**Beside the phase equation.** Two atoms of reduced mass $\mu$ and energy $\hbar^2k^2/2\mu$ interact through a real central potential $V$. With $U=2\mu V/\hbar^2$ and primes for $d/dr$, the radial equation is $u''+[k^2-l(l+1)/r^2-U]u=0$. The free solutions $J_l=kr\,j_l(kr)$ and $N_l=kr\,n_l(kr)$, with $N_0=-\cos kr$, satisfy $J_lN_l'-J_l'N_l=k$. Define $A(r)$ and $\delta_l(r)$ by

$$J_lu'-J_l'u=-kA\sin\delta_l,\qquad N_lu'-N_l'u=-kA\cos\delta_l,$$

so that $u=A(J_l\cos\delta_l-N_l\sin\delta_l)$. The two left sides have derivatives $UJ_lu$ and $UN_lu$. Eliminating $A'$ gives

$$\delta_l'=-\frac{U}{k}\,[J_l\cos\delta_l-N_l\sin\delta_l]^2.\tag{1}$$

For bounded $U$, the start $\delta_l(0)=0$ and continuity fix the multiple of $\pi$.

**Where the cut enters.** If $U=0$ beyond $R$, then $A$ and $\delta_l$ are constant there and $u\to A\sin[kr-l\pi/2+\delta_l(R)]$. Thus $\delta_l(R)$ is the phase shift of the potential cut at $R$. Taking it for the phase shift of the whole potential assumes that the tail contributes nothing.

**At zero energy.** Put $l=0$ and $\tan\delta_0=-ka(r)$. Equation (1) becomes $a'=U(k^{-1}\sin kr-a\cos kr)^2$, and as $k\to0$,

$$a'=U(r-a)^2,\qquad a=r-u/u'.\tag{2}$$

The cut potential has scattering length $a_R=a(R)$, the whole potential $a_\infty=a(\infty)$.

**Restoring the tail.** Let $V=-C_6/r^6$ beyond $R$, so $U=-\beta^4/r^6$ with $\beta^4=2\mu C_6/\hbar^2>0$, and suppose $a(r)$ has no pole there. Then $a'\le0$, and the cut overestimates the scattering length. Expand $\Delta=a_\infty-a_R$ in powers of $\beta^4$ at fixed $a_R$. The first term follows by freezing $a$ at $a_R$ on the right of (2):

$$\Delta_1=\int_R^\infty U(r-a_R)^2dr=-\beta^4\left(\frac{1}{3R^3}-\frac{a_R}{2R^4}+\frac{a_R^2}{5R^5}\right).\tag{3}$$

**The next term.** For $|a_R|\ll R$, the first-order change accumulated up to $r$ is $-\beta^4(R^{-3}-r^{-3})/3$. Feeding it back into (2) gives

$$\Delta_2\simeq-\frac{2\beta^8}{3}\int_R^\infty\frac{R^{-3}-r^{-3}}{r^5}\,dr=-\frac{\beta^8}{14R^7}.$$

Hence $\Delta_2/\Delta_1\simeq3\beta^4/14R^4$, which is small for $R\gg\beta$.

**A model H–H triplet potential.** Take atoms of mass 1.008 amu, an assumed hard wall at $r_c$ = 5.5 $a_0$, and outside it the pure tail with an assumed $C_6$ = 6.5 $E_ha_0^6$ ($a_0$ is the Bohr radius, $E_h$ the hartree). Then $\beta$ = 10.5 $a_0$. The wall replaces the starting condition by $a(r_c)=r_c$.

With $x=\beta^2/2r^2$, $x_c=x(r_c)$ and Bessel functions $\mathcal J_\nu$, the zero-energy solution vanishing at the wall is

$$u=\sqrt r\,[\mathcal J_{1/4}(x_c)\mathcal J_{-1/4}(x)-\mathcal J_{-1/4}(x_c)\mathcal J_{1/4}(x)].$$

Here $x_c$ = 1.81 lies below the first zero of $\mathcal J_{1/4}$, at 2.78, so by Sturm's separation theorem $u$ has no further node. Since $U<0$, $|u|$ is concave; being nodeless out to infinity, it keeps rising, and $a(r)$ has no pole. The small-$x$ forms of the Bessel functions give

$$a_\infty=\frac{\beta\,\Gamma(3/4)}{2\,\Gamma(5/4)}\,\frac{\mathcal J_{-1/4}(x_c)}{\mathcal J_{1/4}(x_c)},$$

which is 1.71 $a_0$ for this model.

**How large the correction is.** Evaluating $a_R$ from $u$ and $\Delta_1$ from (3):

| $R/a_0$ | $a_R/a_0$ | $\Delta/a_0$ | $\Delta_1/a_0$ | $\Delta/\Delta_1-1$ | $3\beta^4/14R^4$ |
|---|---|---|---|---|---|
| 20 | 2.140 | −0.4273 | −0.4212 | 0.0146 | 0.0160 |
| 40 | 1.771 | −0.05820 | −0.05815 | 9.59 × 10⁻⁴ | 0.00100 |
| 80 | 1.720 | −0.007528 | −0.007527 | 6.12 × 10⁻⁵ | 6.25 × 10⁻⁵ |

At $R$ = 20 $a_0$ the potential has fallen to 4.3 × 10⁻⁴ of its value just outside the wall. Yet the weight $(r-a)^2$ in (2) makes $a_R$ exceed $a_\infty$ by 25%. Adding $\Delta_1$ leaves an excess of 0.36%. Reaching 1% in the model's scattering length takes $R$ = 61 $a_0$ with the bare cut and $R$ = 17 $a_0$ with the correction.

The cut radius $R$ is varied in the figure, which shows by what percentage $a_R$ and $a_R+\Delta_1$ exceed $a_\infty$, with $r_c$ = 5.5 $a_0$ and $C_6$ = 6.5 $E_ha_0^6$ held fixed. For $R\gg\beta$ the relative excess of the bare cut approaches $\beta^4/(3R^3a_\infty)$, while that left after the correction approaches $\beta^8/(14R^7a_\infty)$. The corrected curve lies lower and falls more steeply, so it crosses the 1% line at a much smaller radius.

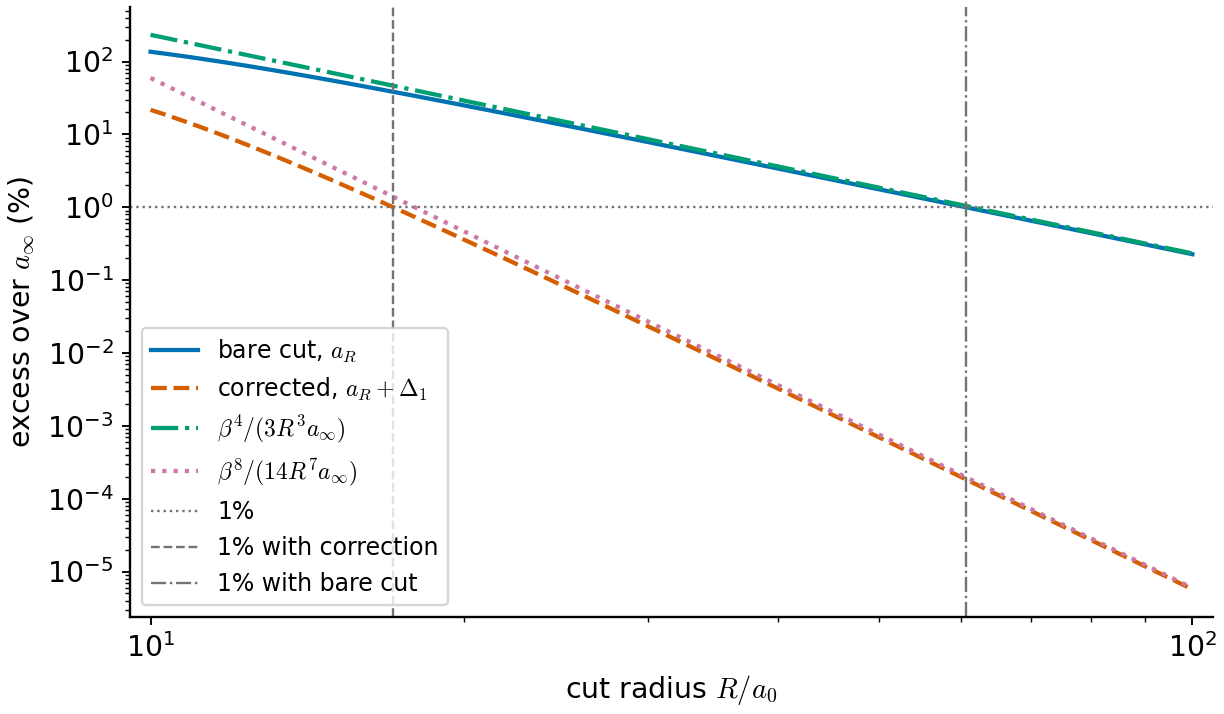

